\section*{Appendix: Lipkin sum rules for the recoil of a bound atom}

A free atom at rest that takes up a momentum $\hbar k$ gains the recoil energy
\begin{equation}
E_R=\frac{\hbar^2k^2}{2M}.
\label{eq:er}
\end{equation}
For a bound atom the energy transfer is spread over a spectrum. The problems below derive the first three moments of this spectrum and apply them to incoherent neutron scattering from vanadium.

\textbf{Premises and conventions.} The crystal is a finite, confined set of atoms with the Hamiltonian
\begin{equation}
H=\sum_j\frac{\mathbf p_j^2}{2M_j}+V(\mathbf r_1,\mathbf r_2,\dots),
\label{eq:ham}
\end{equation}
where $V$ is real, smooth and independent of momenta and spins. The atoms are distinguished by their sites. The struck atom has mass $M$. Its coordinate along the momentum transfer is $x$, its momentum component is $p=-i\hbar\,\partial/\partial x$, and $V_{xx}$ denotes $\partial^2V/\partial x^2$. The eigenstates $|i\rangle$ of $H$ have energies $E_i$ and Boltzmann weights $w_i$ with $\sum_iw_i=1$. Angle brackets without a state label denote $\langle B\rangle=\sum_iw_i\langle i|B|i\rangle$. All averages written below are taken to exist. The energy transfer $E$ is positive when the crystal gains energy, and the excitation spectrum at fixed $k$ is
\begin{equation}
S(E)=\sum_{i,f}w_i\,\bigl|\langle f|e^{ikx}|i\rangle\bigr|^2\,\delta(E-E_f+E_i).
\label{eq:s}
\end{equation}

\subsection*{Problem 1. Moments as expectation values}

Show that $S(E)$ is normalised, and write the moments about the recoil energy,
\begin{equation}
\mu_n=\int_{-\infty}^{\infty}(E-E_R)^n\,S(E)\,dE ,
\label{eq:mudef}
\end{equation}
as expectation values in the initial states.

\textbf{Solution.} The final states form a complete set, so
\begin{equation}
\int S(E)\,dE=\sum_iw_i\langle i|e^{-ikx}e^{ikx}|i\rangle=1 .
\end{equation}
In the $n$th moment the factor $(E_f-E_i-E_R)^n$ can be replaced by the operator $(H-E_i-E_R)^n$ acting on $\langle f|$. Completeness then gives
\begin{equation}
\mu_n=\sum_iw_i\langle i|e^{-ikx}(H-E_i-E_R)^n e^{ikx}|i\rangle .
\label{eq:mu1}
\end{equation}
The phase factor shifts the momentum of the struck atom, $e^{-ikx}\,p\,e^{ikx}=p+\hbar k$, and commutes with $V$ and with all other momenta. Hence
\begin{equation}
e^{-ikx}He^{ikx}=H+\frac{(p+\hbar k)^2-p^2}{2M}=H+E_R+A,
\qquad A=\frac{\hbar k}{M}\,p .
\label{eq:shift}
\end{equation}
Since $e^{-ikx}B^ne^{ikx}=(e^{-ikx}Be^{ikx})^n$ for any operator $B$, the recoil energy cancels in \eqref{eq:mu1}:
\begin{equation}
\mu_n=\sum_iw_i\langle i|(h_i+A)^n|i\rangle,\qquad h_i=H-E_i .
\label{eq:mu2}
\end{equation}
The operator $h_i$ gives zero when it acts on $|i\rangle$ to its right or on $\langle i|$ to its left.

\subsection*{Problem 2. Mean and variance}

Find $\langle E\rangle_S=\int E\,S(E)\,dE$ and $\mu_2$.

\textbf{Solution.} The Hamiltonian \eqref{eq:ham} is real in the position representation, so its eigenfunctions can be chosen real. This choice leaves the thermal averages unchanged, because all states of a degenerate level carry the same weight. For a real eigenfunction and odd $m$, the operator $p^m=(-i\hbar)^m\partial^m/\partial x^m$ has an imaginary expectation value. As $p^m$ is Hermitian, the value is also real, and therefore
\begin{equation}
\langle p^m\rangle=0\qquad(m\ \text{odd}).
\label{eq:odd}
\end{equation}
For $n=1$, equation \eqref{eq:mu2} gives $\mu_1=\langle A\rangle=0$, that is,
\begin{equation}
\langle E\rangle_S=E_R .
\label{eq:first}
\end{equation}
For $n=2$ the terms $h_i^2$, $h_iA$ and $Ah_i$ vanish because each has $h_i$ at an outer position. The remaining term is
\begin{equation}
\mu_2=\langle A^2\rangle=\frac{\hbar^2k^2}{M^2}\langle p^2\rangle
=4E_R\left\langle\frac{p^2}{2M}\right\rangle .
\label{eq:second}
\end{equation}
The mean is thus that of a free atom at rest, and the variance measures the kinetic energy of the motion along the momentum transfer.

\subsection*{Problem 3. The third moment}

Show that $\mu_3$ is fixed by the mean curvature of the potential.

\textbf{Solution.} Of the eight products in $(h_i+A)^3$, those with $h_i$ at the left or right end vanish. Two remain:
\begin{equation}
\mu_3=\sum_iw_i\langle i|Ah_iA|i\rangle+\langle A^3\rangle .
\end{equation}
The second term is proportional to $\langle p^3\rangle$ and vanishes by \eqref{eq:odd}. For the first term, expand the double commutator, in which $H$ may be replaced by $h_i$:
\begin{equation}
[A,[H,A]]=2Ah_iA-A^2h_i-h_iA^2 .
\end{equation}
Its last two terms have no expectation value in $|i\rangle$, so
\begin{equation}
\mu_3=\tfrac12\bigl\langle[A,[H,A]]\bigr\rangle
=\frac{\hbar^2k^2}{2M^2}\bigl\langle[p,[H,p]]\bigr\rangle .
\end{equation}
The kinetic energy commutes with $p$. The potential depends on positions alone, which gives
\begin{equation}
[H,p]=i\hbar\,\frac{\partial V}{\partial x},\qquad
[p,[H,p]]=i\hbar\,(-i\hbar)\,V_{xx}=\hbar^2V_{xx}.
\end{equation}
With \eqref{eq:er} the third moment becomes
\begin{equation}
\mu_3=\frac{\hbar^2E_R}{M}\,\langle V_{xx}\rangle .
\label{eq:third}
\end{equation}
Equations \eqref{eq:first}, \eqref{eq:second} and \eqref{eq:third} are the Lipkin sum rules. Their derivation uses no expansion of $V$ about equilibrium, so they hold for anharmonic crystals under the stated premises.

\subsection*{Problem 4. An anharmonic oscillator}

Take one coordinate in units with $\hbar=M=1$ and the Hamiltonian
\begin{equation}
H=\tfrac12p^2+\tfrac12x^2+c_3x^3+c_4x^4 ,
\end{equation}
with the assumed coefficients $c_3=$ 0.1 and $c_4=$ 0.05. Let $k=1$ and $1/k_BT=2$. Compute the moments from the spectrum and compare them with the sum rules.

\textbf{Solution.} Let $\rho=e^{-2H}/\mathrm{Tr}\,e^{-2H}$ and $G=e^{-ikx}He^{ikx}-E_R$. On an eigenstate the number $E_i$ can be written as $H$ acting to the right. Expanding the powers in \eqref{eq:mu1} then gives
\begin{equation}
\mu_2=\mathrm{Tr}\bigl[(G^2-2GH+H^2)\rho\bigr],\qquad
\mu_3=\mathrm{Tr}\bigl[(G^3-3G^2H+3GH^2-H^3)\rho\bigr],
\end{equation}
and $\langle E\rangle_S=E_R+\mathrm{Tr}[(G-H)\rho]$. These traces contain neither the momentum shift \eqref{eq:shift} nor the double commutator. They are evaluated with matrices in the lowest 30 eigenstates of the harmonic part of $H$. On the side of the sum rules, $E_R=\tfrac12$ and
\begin{equation}
\mu_2=\langle p^2\rangle,\qquad
\mu_3=\tfrac12\langle1+6c_3x+12c_4x^2\rangle .
\end{equation}

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & From the spectrum & From the sum rule\\
\hline
$\langle E\rangle_S$ & 0.50000 & $1/2$\\
$\mu_2$ & 0.69460 & 0.69460\\
$\mu_3$ & 0.63611 & 0.63611\\
\hline
\end{tabular}
\end{center}

The two columns agree to a relative error below $10^{-5}$. For $c_3=c_4=0$ the third moment would be $\tfrac12$. The anharmonic terms raise it here through the mean curvature, while the first moment keeps its value.

\subsection*{Problem 5. Harmonic crystal and Debye spectrum}

Let $V$ be quadratic in the displacements from equilibrium, with all mode frequencies positive. Express $\langle p^2/2M\rangle$, $\langle V_{xx}\rangle$ and the weight of the elastic line by the vibrational spectrum. Evaluate them for a Debye spectrum.

\textbf{Solution.} Let $u$ be the displacement of the struck atom along $x$. The mass-weighted force-constant matrix $\Lambda$ has eigenvalues $\omega_s^2$ and real orthonormal eigenvectors. With $c_s$ the component of eigenvector $s$ on the coordinate $\sqrt M\,u$,
\begin{equation}
\sqrt M\,u=\sum_sc_sQ_s,\qquad \frac{p}{\sqrt M}=\sum_sc_sP_s,\qquad \sum_sc_s^2=1 .
\end{equation}
Each mode is an independent oscillator of energy quantum $\varepsilon_s=\hbar\omega_s$, for which
\begin{equation}
\langle P_s^2\rangle=\omega_s^2\langle Q_s^2\rangle
=\frac{\varepsilon_s}{2}\coth\frac{\varepsilon_s}{2k_BT}.
\end{equation}
The diagonal element of $\Lambda$ for the struck atom is $V_{xx}/M=\sum_sc_s^2\omega_s^2$. With the normalised spectrum $g(\varepsilon)=\sum_sc_s^2\,\delta(\varepsilon-\varepsilon_s)$ these relations become
\begin{equation}
\left\langle\frac{p^2}{2M}\right\rangle=\frac14\int\varepsilon\coth\frac{\varepsilon}{2k_BT}\,g(\varepsilon)\,d\varepsilon,
\qquad
\frac{\hbar^2V_{xx}}{M}=\int\varepsilon^2g(\varepsilon)\,d\varepsilon ,
\label{eq:harm}
\end{equation}
\begin{equation}
k^2\langle u^2\rangle=E_R\int\frac{1}{\varepsilon}\coth\frac{\varepsilon}{2k_BT}\,g(\varepsilon)\,d\varepsilon .
\label{eq:u2}
\end{equation}

The elastic line follows from the Fourier transform of \eqref{eq:s}. Bloch's theorem for Gaussian averages of harmonic displacements gives
\begin{equation}
\int S(E)e^{-iEt/\hbar}dE=\bigl\langle e^{-iku(t)}e^{iku(0)}\bigr\rangle
=e^{-k^2\langle u^2\rangle+k^2\langle u(t)u(0)\rangle}.
\end{equation}
In the limit of a large crystal, let $g$ be continuous and let the integral \eqref{eq:u2} converge. Then $\langle u(t)u(0)\rangle$ tends to zero at long times by the Riemann--Lebesgue lemma. The constant that remains is the transform of a line $f\,\delta(E)$ with the Debye--Waller weight
\begin{equation}
f=e^{-k^2\langle u^2\rangle}.
\label{eq:f}
\end{equation}
This line contributes nothing to $\langle E\rangle_S$. By \eqref{eq:first} the inelastic part, of weight $1-f$, therefore has the mean energy
\begin{equation}
\bar E_{\mathrm{in}}=\frac{E_R}{1-f}.
\label{eq:ein}
\end{equation}

The Debye spectrum is $g(\varepsilon)=3\varepsilon^2/\varepsilon_D^3$ for $0<\varepsilon<\varepsilon_D$ and zero elsewhere. With $\theta=\varepsilon_D/2k_BT$ and $y=\varepsilon/\varepsilon_D$,
\begin{equation}
\left\langle\frac{p^2}{2M}\right\rangle=\frac{3\varepsilon_D}{4}\int_0^1y^3\coth(\theta y)\,dy,
\qquad
\frac{\hbar^2V_{xx}}{M}=\frac35\,\varepsilon_D^2 ,
\label{eq:debye}
\end{equation}
\begin{equation}
k^2\langle u^2\rangle=\frac{3E_R}{\varepsilon_D}\int_0^1y\coth(\theta y)\,dy .
\label{eq:debyeu}
\end{equation}
For $T\to0$ the hyperbolic cotangent tends to 1, and the kinetic energy tends to $3\varepsilon_D/16$. Since $\coth z>1/z$ for $z>0$, the kinetic energy exceeds the classical value $k_BT/2$ at every finite temperature.

\subsection*{Problem 6. Incoherent neutron scattering from vanadium}

Neutrons of incident energy $E_0=$ 200 meV are scattered by vanadium, with $M=$ 50.94 amu. The crystal is modelled as harmonic, with equivalent sites and a Debye spectrum of assumed cut-off $\varepsilon_D=$ 30 meV. Scattering is assumed to be single and purely incoherent. For a fixed momentum transfer $k=$ 10 \AA$^{-1}$, find the first three moments at 20 K and 300 K, the elastic weight, and the range of energy transfers that the neutrons reach.

\textbf{Solution.} In purely incoherent scattering the intensities of different nuclei add without interference. In the Born approximation with a contact interaction, the cross-section per nucleus is
\begin{equation}
\frac{d^2\sigma}{d\Omega\,dE'}=\frac{\sigma_{\mathrm{inc}}}{4\pi}\,\frac{k_f}{k_i}\,S(E),
\end{equation}
where $E'=E_0-E$ is the final neutron energy, $k_i$ and $k_f$ are the neutron wave numbers before and after scattering, and $\sigma_{\mathrm{inc}}$ is the bound incoherent cross-section. Division by $k_f/k_i$ and normalisation to unit area at fixed $k$ give the spectrum \eqref{eq:s}.

\emph{Moments.} Equation \eqref{eq:er} gives $E_R=$ 4.10 meV, which is the mean energy transfer at both temperatures. Equations \eqref{eq:third} and \eqref{eq:debye} give
\begin{equation}
\mu_3=\frac35\,E_R\,\varepsilon_D^2 ,
\end{equation}
which is 2216 meV$^3$, also at both temperatures. The corresponding curvature $V_{xx}$ of the model is 105 N/m. The variance depends on temperature through the kinetic energy. The table lists it with the standard deviation $\sqrt{\mu_2}$, the skewness $\mu_3/\mu_2^{3/2}$, and the results of \eqref{eq:f}, \eqref{eq:ein} and \eqref{eq:debyeu}.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & 20 K & 300 K\\
\hline
$\langle p^2/2M\rangle$ (meV) & 5.63 & 13.8\\
$\mu_2$ (meV$^2$) & 92.4 & 226\\
$\sqrt{\mu_2}$ (meV) & 9.61 & 15.0\\
$\mu_3/\mu_2^{3/2}$ & 2.50 & 0.651\\
$f$ & 0.811 & 0.480\\
$\bar E_{\mathrm{in}}$ (meV) & 21.7 & 7.90\\
\hline
\end{tabular}
\end{center}

Heating broadens the spectrum at fixed mean and fixed third moment, so the skewness falls. The elastic weight falls as well, and the mean energy of the inelastic part moves towards $E_R$.

The kinetic energy along the momentum transfer rises from its zero-point value on heating and approaches the classical line $k_BT/2$ from above. It is plotted against temperature for the Debye spectrum with $\varepsilon_D=$ 30 meV. At fixed $k$ the variance $\mu_2$ follows the same curve, multiplied by $4E_R$.

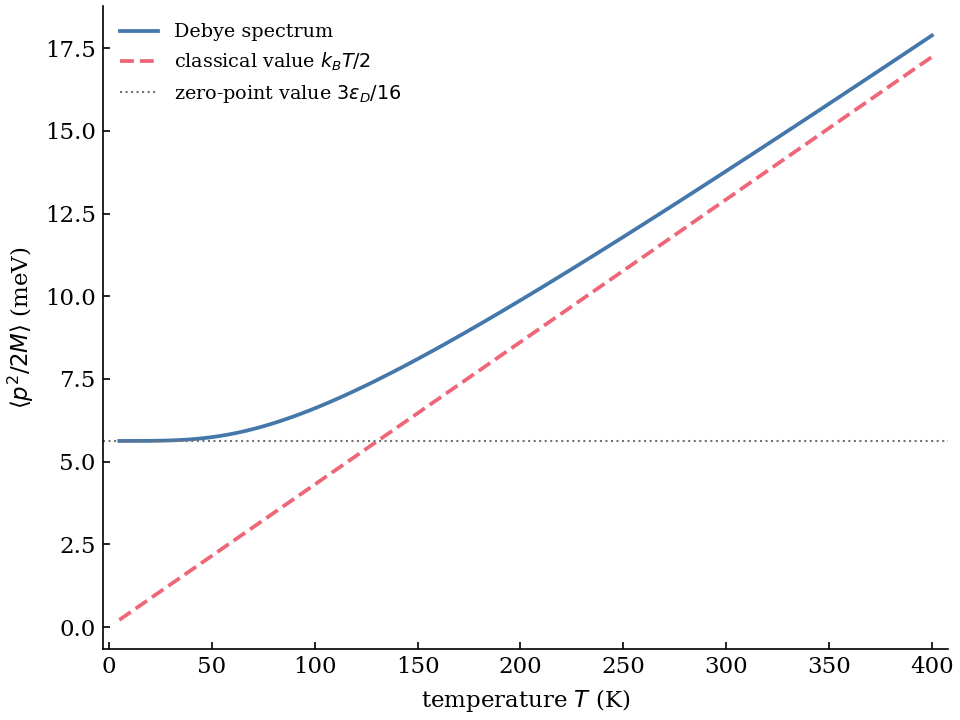

\emph{Kinematics.} The wave numbers are $k_i=\sqrt{2m_nE_0}/\hbar$ and $k_f=\sqrt{2m_n(E_0-E)}/\hbar$, with the neutron mass $m_n$. The scattering angle $\phi$ obeys
\begin{equation}
k^2=k_i^2+k_f^2-2k_ik_f\cos\phi .
\end{equation}
Fixed $k$ therefore requires an angle that changes with $E$: it is 58.7 degrees at $E=-\varepsilon_D$, 61.2 degrees at $E=0$ and 63.8 degrees at $E=\varepsilon_D$. The condition $|\cos\phi|\le1$ restricts $k_f$ to $|k-k_i|\le k_f\le k+k_i$, so that
\begin{equation}
E_0-\frac{\hbar^2(k+k_i)^2}{2m_n}\le E\le E_0-\frac{\hbar^2(k-k_i)^2}{2m_n}.
\end{equation}
This interval runs from −614 meV to 200 meV. Its upper end is the one closer to $E_R$, at a distance $d=$ 196 meV. By Chebyshev's inequality the weight of $S(E)$ outside the interval is at most $\mu_2/d^2$, which is 0.0059 at 300 K. The sum rules themselves refer to the integrals over all $E$.

\emph{Reading the moments backwards.} For a spectrum known at fixed $k$ over all $E$, equations \eqref{eq:second} and \eqref{eq:third} give
\begin{equation}
\left\langle\frac{p^2}{2M}\right\rangle=\frac{\mu_2}{4E_R},\qquad
\langle V_{xx}\rangle=\frac{M\mu_3}{\hbar^2E_R}.
\end{equation}
These two relations need neither the Debye spectrum nor the harmonic approximation. They yield the kinetic energy and the mean curvature felt by the struck atom for any potential that satisfies the premises.